An electron sits in a stepped quantum well: a deep layer 20 Å wide, a shallower step beside it, and barriers on both sides. In a one-band effective-mass model its lowest level $E_1$ lies about 155 meV above the bottom of the deep layer. Three things move this level: the cell width $h$ of the numerical grid, an electric field $F$, and the way the kinetic operator treats the jump in mass between layers. The reference operator in (c) is BenDaniel-Duke, $p\,m^{-1}p$, with momentum $p$ and local mass $m$. All three panels share one energy scale, so heights can be carried across.

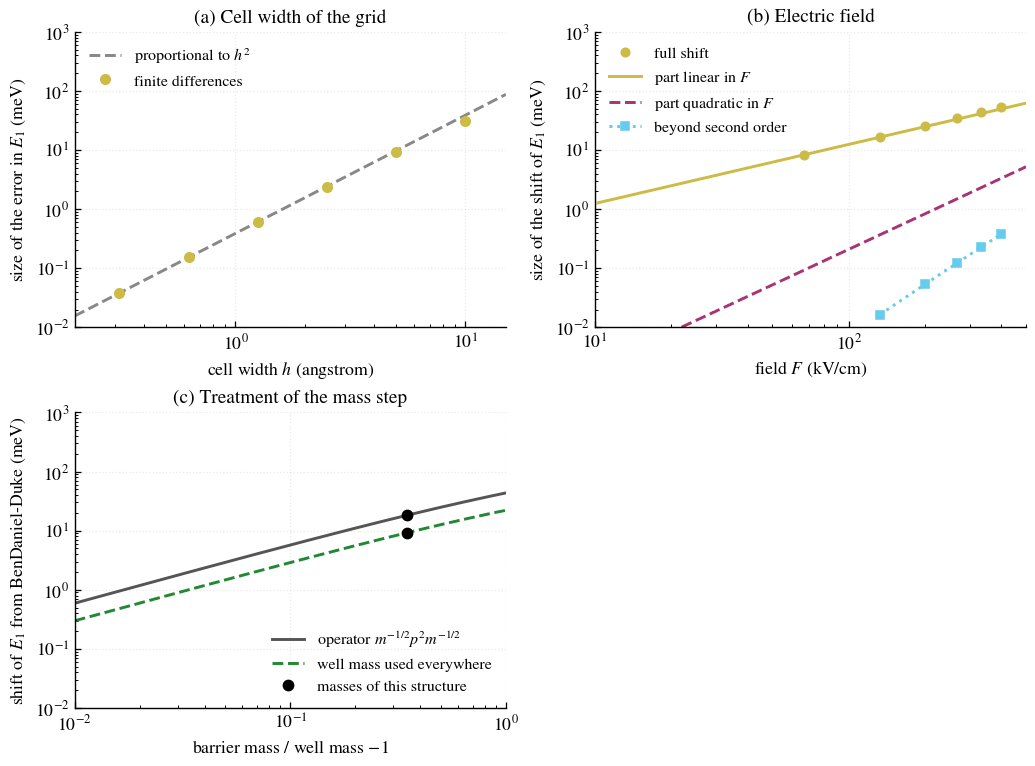

**1. What cell width, and what field, would move $E_1$ as far as the change of operator does in this structure?**

Take the height of the upper black point in (c). In (a), the yellow points reach it at a cell width of about 7 Å; in (b), at a field just under 150 kV/cm. The grid error can be reduced at will: since it follows $h^2$, cells ten times narrower, about 0.7 Å, make it a hundred times smaller than the operator shift. Refinement leaves the operator shift itself in place, because the two operators describe different models.

**2. Up to what field is the linear Stark term good to 1 %?**

At 100 kV/cm in (b), the solid line stands near 12 meV and the dashed one near 0.2 meV, a ratio of about 1.7 %. The ratio grows in proportion to $F$, so it passes 1 % near 60 kV/cm. At 400 kV/cm it is close to 7 %, and the quadratic term is needed; the light blue remainder is still below 1 % of the full shift.

This ranking assumes that the field's potential is zero at the middle of the structure. The electron's mean position is 12.4 Å from there, which gives the linear term. Put the zero at that mean position and the linear term vanishes, while the quadratic one stays.

**3. The field in (b) lowers $E_1$. What shift do you expect at 400 kV/cm with the field reversed?**

First find the order of the remainder. Between its first and last squares the field triples, and the remainder grows roughly 23-fold. A cubic term would give 27, a quadratic one 9, a quartic one 81: the remainder is mainly cubic, with some admixture of higher orders.

For the drawn direction, the linear and quadratic parts are negative and the remainder is positive. Reversal flips the odd orders only, so

$$\Delta E_1 \approx +50 - 3.3 - 0.4 \approx +46\ \text{meV}.$$

The drawn direction gives a shift of about $-53$ meV. Most of this difference in size comes from the quadratic term, which lowers the level either way.

**4. In (c), why does the solid curve run at almost exactly twice the height of the dashed one?**

Start from the well mass everywhere, then let the mass become $m_w(1+\varepsilon g(z))$. Here $m_w$ is the well mass, $\varepsilon$ is the horizontal coordinate of (c), and $g$ is 0 in the deep layer, 1 in the barriers and a fixed fraction in the step. With the uniform-mass wavefunction $\psi$, the first-order changes of the level are

$$\delta E_{\text{BDD}}=-\varepsilon\frac{\hbar^2}{2m_w}\int g\,(\psi')^2\,dz,$$

$$\delta E_{m^{-1/2}p^2m^{-1/2}}=+\varepsilon\frac{\hbar^2}{2m_w}\int g\,\psi\,\psi''\,dz.$$

Outside the deep layer $\psi$ decays nearly as $e^{-\kappa |z|}$, with decay constant $\kappa$, so both integrands are close to $\kappa^2\psi^2$. The changes are therefore nearly equal and *opposite*: heavier barriers lower the level in one model and raise it in the other. The uniform-mass result lies midway, which makes the distance between the two operators twice the distance from BenDaniel-Duke to uniform mass.

First order also explains the nearly unit slope at small contrast. Follow the solid curve down to 1 meV: the barrier mass must then exceed the well mass by less than 2 %. At the contrast of this structure, even the sign of the mass correction depends on the operator chosen.

A run of the calculation behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
